# Field for a leakage-driven erase: comments in the margin

**The result.** A string of $N$ cells, each with body capacitance $C$, is charged from one end by the band-to-band current of a gate-drain junction,
$$I(F)=A F^2 e^{-B/F}.$$
For all bodies to rise at the rate $S$, the field must be
$$F=\frac{B}{2\,W(z)},\qquad z=\frac B2\sqrt{\frac{A}{NCS}},$$
where $W$ is the principal Lambert function, defined for $z>0$ by $We^{W}=z$ with $W>0$. Here $F$ is the magnitude of the junction field, and $A$, $B$, $C$, $S$ are positive constants.

**Beside "raise $N$ cells": where does $NCS$ come from?** The word lines are held at fixed potential, so a body that rises at rate $S$ takes up the charging current $CS$. Holes enter at one end, and recombination and other leakage paths are left out of the model. The junction must therefore supply $N$ such currents:
$$I(F)=NCS.$$

**Beside "quasi-steady": must the channel be at one potential?** No. Number the cells $j=1,\dots,N$ from the charged end and put a constant resistance $R$ between neighbours. The current from cell $j$ to cell $j+1$ feeds the $N-j$ cells beyond, so
$$V_1-V_N=RCS\sum_{j=1}^{N-1}(N-j)=RCS\,\frac{N(N-1)}2 .$$
This drop is constant in time. The far cell lags behind the near one, yet both rise at rate $S$. The drain and its select gate rise together at the same rate, which keeps their difference, and with it $F$, constant. The resistance $R$ sets the lag and does not enter the current balance.

**Beside the Lambert function: the missing algebra.** Put $u=B/(2F)$. The balance becomes
$$\frac{AB^2}{4u^2}e^{-2u}=NCS\quad\Longrightarrow\quad u^2e^{2u}=z^2 .$$
Since $u>0$, the positive square root applies: $ue^u=z$. Hence $u=W(z)$ and $F=B/(2W)$. There is no second field to choose from, because $I(F)$ increases steadily from zero without bound for $F>0$.

**Beside the current law: how steep is it?** The logarithmic slope is
$$n=\frac{d\ln I}{d\ln F}=2+\frac BF=2(1+W).$$
The 2 comes from the prefactor and $B/F$ from the exponential. Turned round, a small relative change in the required current changes the field by $1/n$ of that amount.

**Numbers for the string.** Take $N=$ 256 layers and a model with these assumed parameters:

- $A=$ 0.001 A nm²/V² and $B=$ 2 V/nm;
- $C=$ 2 × 10⁻¹⁷ F per cell;
- $S=$ 20000 V/s.

The required current is 1.02 × 10⁻¹⁰ A. Then $z=$ 3125, $W=$ 6.22, and the field is $F_0=$ 0.1608 V/nm. The slope there is $n_0=$ 14.4.

## The question

Starting from this string, change one condition at a time and keep the ramp quasi-steady:

1. An identical junction at the other end, with the same field, joins in the charging.
2. The number of layers doubles to 512.
3. The ramp rate falls to one tenth.
4. The tunnelling constant $B$ grows by the factor 1.1.

In which direction does the required field move, and how far?

## Reasoning first

**Changes 1 to 3: count the current.** Let $r$ be the factor by which the current required from each junction changes. With two junctions each supplies half of $NCS$, so $r=1/2$. Twice the layers give $r=2$, and the slower ramp gives $r=1/10$. Since $I$ increases with $F$, the field falls in cases 1 and 3 and rises in case 2.

For the size, hold the slope at its starting value:
$$\frac{F'}{F_0}\approx r^{1/n_0}.$$
The large slope turns a factor of two in current into a change of a few percent in field.

**On which side does this estimate err?** The slope of $\ln F$ against $\ln I$ is $1/n=F/(2F+B)$, and
$$\frac{d}{dF}\frac{F}{2F+B}=\frac{B}{(2F+B)^2}>0 .$$
The curve of $\ln F$ against $\ln I$ is therefore convex and lies above its tangent. The true field exceeds the estimate for every $r\ne1$: rises are larger than estimated, falls are smaller. Doubling the layers thus moves the field further than adding the second end does.

**Change 4: test a proportional rise.** A larger $B$ lowers the current at fixed field, so $F$ must rise. Suppose it rose by the same factor as $B$. The exponential would return to its old value, but $F^2$ would have grown, and the current would be too large. The rise is therefore less than proportional. At constant current,
$$\frac{d\ln F}{d\ln B}=\frac{B/F}{2+B/F}=\frac{W}{1+W},$$
which is 0.861 here. With $g=B'/B$ the estimate is $F'/F_0\approx g^{W/(1+W)}$. The exponent grows with $W$, and $W$ grows with $B$, so this estimate too lies below the true field.

## Then the calculation

For the first three changes $A$ and $B$ stay fixed, and the argument of $W$ becomes $z/\sqrt r$:
$$\frac{F'}{F_0}=\frac{W(z)}{W(z/\sqrt r)} .$$
For the fourth, $B$ appears both in front and inside $z$:
$$\frac{F'}{F_0}=\frac{g\,W(z)}{W(gz)} .$$

To express the shift as a bias, let $V_{DG}$ be the drain potential minus the gate potential, and take the linear model $F=(V_{DG}-V_0)/\ell$ with a constant offset $V_0$ and an assumed length $\ell=$ 20 nm. The offset cancels in the difference: $\Delta V_{DG}=\ell\,(F'-F_0)$.

| Change | Estimated field change (%) | Calculated field change (%) | Bias change (V) |
|---|---:|---:|---:|
| 1. Second charging end | −4.69 | −4.59 | −0.148 |
| 2. Twice the layers | 4.92 | 5.02 | 0.162 |
| 3. One tenth of the ramp rate | −14.7 | −13.9 | −0.446 |
| 4. $B$ times 1.1 | 8.56 | 8.57 | 0.275 |

**Beside the table: signs and sizes.** All four signs agree with the reasoning, and each calculated field lies above its estimate. The change in $B$ moves the field further than doubling the layers does, although its factor is smaller. The reason is the exponents: $W/(1+W)$ for $B$ against $1/[2(1+W)]$ for $N$, a ratio of $2W=B/F$.

The calculated field change and its estimate touch at $r=1$ and separate on both sides, with the calculated curve always above. Both are plotted against the factor $r$ in the current required from each junction, with $A=$ 0.001 A nm²/V² and $B=$ 2 V/nm held fixed and a starting current of 1.02 × 10⁻¹⁰ A. The vertical lines mark changes 1 to 3, where the gap is still small compared with the wider range shown.

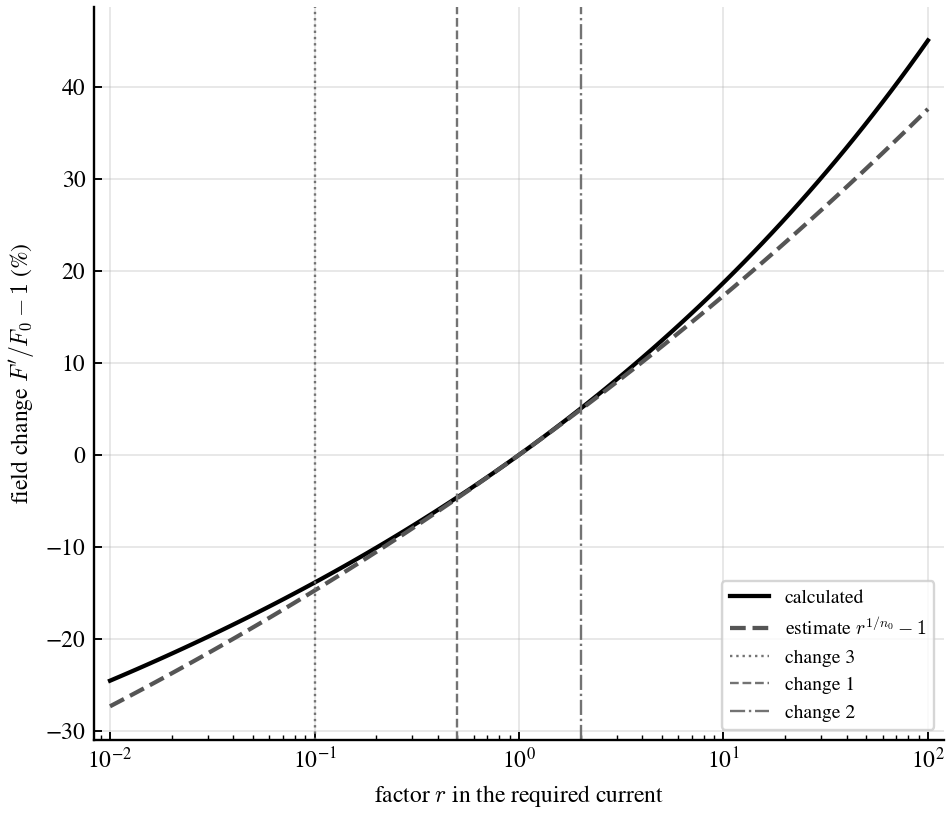

**Beside $z$: changes that share an answer.** At fixed $B$, the quantities $N$, $C$, $S$ and $A$ enter through the single combination $NCS/A$. Row 2 therefore also answers for a doubled cell capacitance or a doubled ramp rate. Row 1 also answers for a single junction with twice the $A$. And a string with twice the layers, charged from both ends, needs the original field $F_0$ at each end.